# Two barrier heights from one leakage current

A transistor in its off state holds back electrons with a potential barrier between source and drain. The figure shows the calculated leakage through one spin-degenerate subband at 300 K. The barrier is rectangular, as long as the gate, and equally high at every length. The electron mass is $0.19\,m_0$ throughout, scattering is left out, and no electrons return from the drain.

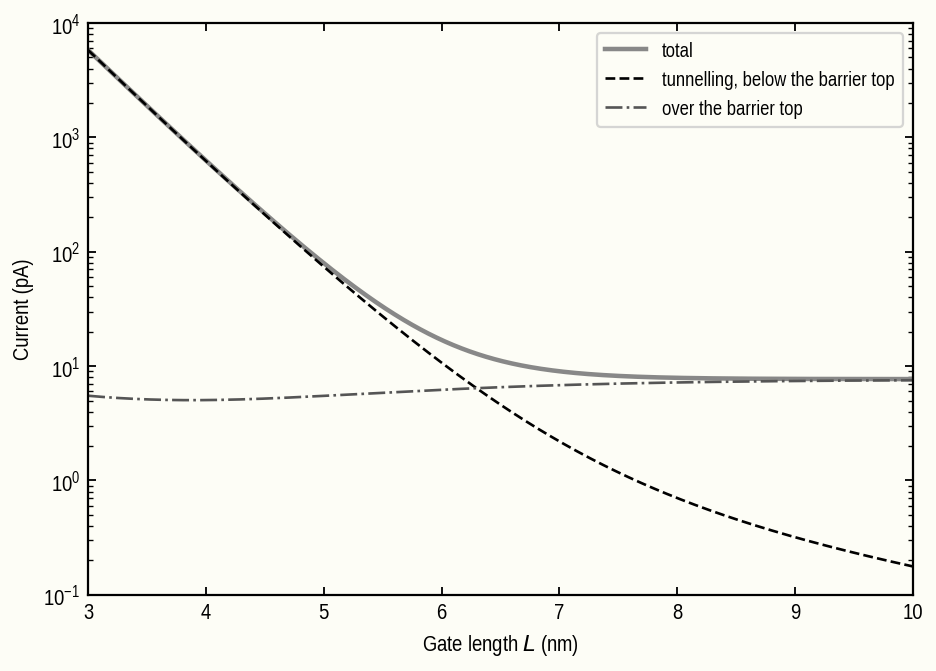

Two groups want the height $\phi$ of the barrier top above the source Fermi level.

- **Group A uses a ruler.** It takes the tunnelling current at gate lengths of 4 and 5 nm and assumes that every electron decays as $e^{-2\kappa L}$, with $\kappa^2=c\,\phi_A$ and $c=2m/\hbar^2=4.99\ \mathrm{eV^{-1}\,nm^{-2}}$.
- **Group B uses a thermometer.** It takes the total current where this no longer depends on length and assumes that every electron above the top gets across:
$$I=\frac{2e}{h}\,k_BT\,e^{-\phi_B/k_BT},$$
with $2e/h=7.748\times10^{7}\ \mathrm{pA/eV}$ and $k_BT=0.02585$ eV.

## Questions

**(a)** Find $\phi_A$ and estimate its reading error.

**(b)** Find $\phi_B$. Why does it suffer so little from reading error?

**(c)** The calculation used $\phi=0.30$ eV. Turn the deviation of each group's result into a physical statement about the electrons that carry its current.

**(d)** At 77 K the tunnelling current in the same model rises by 1.08 decades when the gate shrinks from 5 to 4 nm. What does group A find now, and does this support your answer to (c)?

## Solution

**(a)** Read the dashed curve at both lengths. The ratio of the two currents is about 8.3, so

$$2\kappa\times1\ \mathrm{nm}=\ln 8.3=2.12,\qquad \kappa=1.06\ \mathrm{nm^{-1}},\qquad \phi_A=\frac{\kappa^2}{c}\approx0.22\ \mathrm{eV}.$$

An error of 10% in the ratio changes the logarithm by 0.1, or about 5%. Since $\phi_A$ goes as the square of the logarithm, it shifts by about 10%, or 0.02 eV.

**(b)** The grey curve is flat at the right edge, where the dashed curve lies more than a decade below it. The current there is over-barrier flow, about 7.7 pA. With $(2e/h)k_BT=2.003\times10^{6}$ pA,

$$\phi_B=0.02585\,\ln\frac{2.003\times10^{6}}{7.7}\ \mathrm{eV}\approx0.322\ \mathrm{eV}.$$

Here the current enters only through a logarithm multiplied by $k_BT$. An error of 10% costs less than 0.003 eV.

**(c)** The groups miss on opposite sides, for unrelated reasons.

*Group A measures a depth below the barrier top, averaged over the electrons that tunnel.* At room temperature many of these come from the thermal tail above the Fermi level, where there are fewer electrons but each passes more easily. Their typical energy is

$$0.30-0.22=0.08\ \mathrm{eV}$$

above the Fermi level, or about $3k_BT$. The mean energy computed directly at 4.5 nm is 0.065 eV above it, which agrees within the reading error. A small bias remains even with perfect reading: the slope averages $\kappa\propto\sqrt{V_0-E}$, where $V_0$ is the energy of the top and $E$ that of the electron. The square of an average root is never larger than the average depth itself.

*Group B measures a height plus a reflection.* If a fraction $\bar T$ of the electrons above the top is transmitted, then $\phi_B=\phi-k_BT\ln\bar T$, and

$$\bar T=e^{-(0.322-0.300)/0.02585}\approx0.43.$$

More than half of the electrons with enough energy to cross are turned back. The cause is quantum reflection at the abrupt edges of the rectangular barrier. The size of this correction therefore belongs to that shape and would not carry over to a smooth barrier.

**(d)** Now $2\kappa\times1\ \mathrm{nm}=1.08\ln10=2.487$, so $\kappa=1.243\ \mathrm{nm^{-1}}$ and

$$\phi_A=\frac{1.243^2}{4.99}\ \mathrm{eV}\approx0.31\ \mathrm{eV}.$$

This supports the answer. The barrier and the two lengths are unchanged; only the occupation of the source states differs. Cooling removes the thermal tail, and the deficit of group A disappears with it. The result even lies slightly above 0.30 eV, because the remaining current includes electrons from below the Fermi level, which face a higher barrier.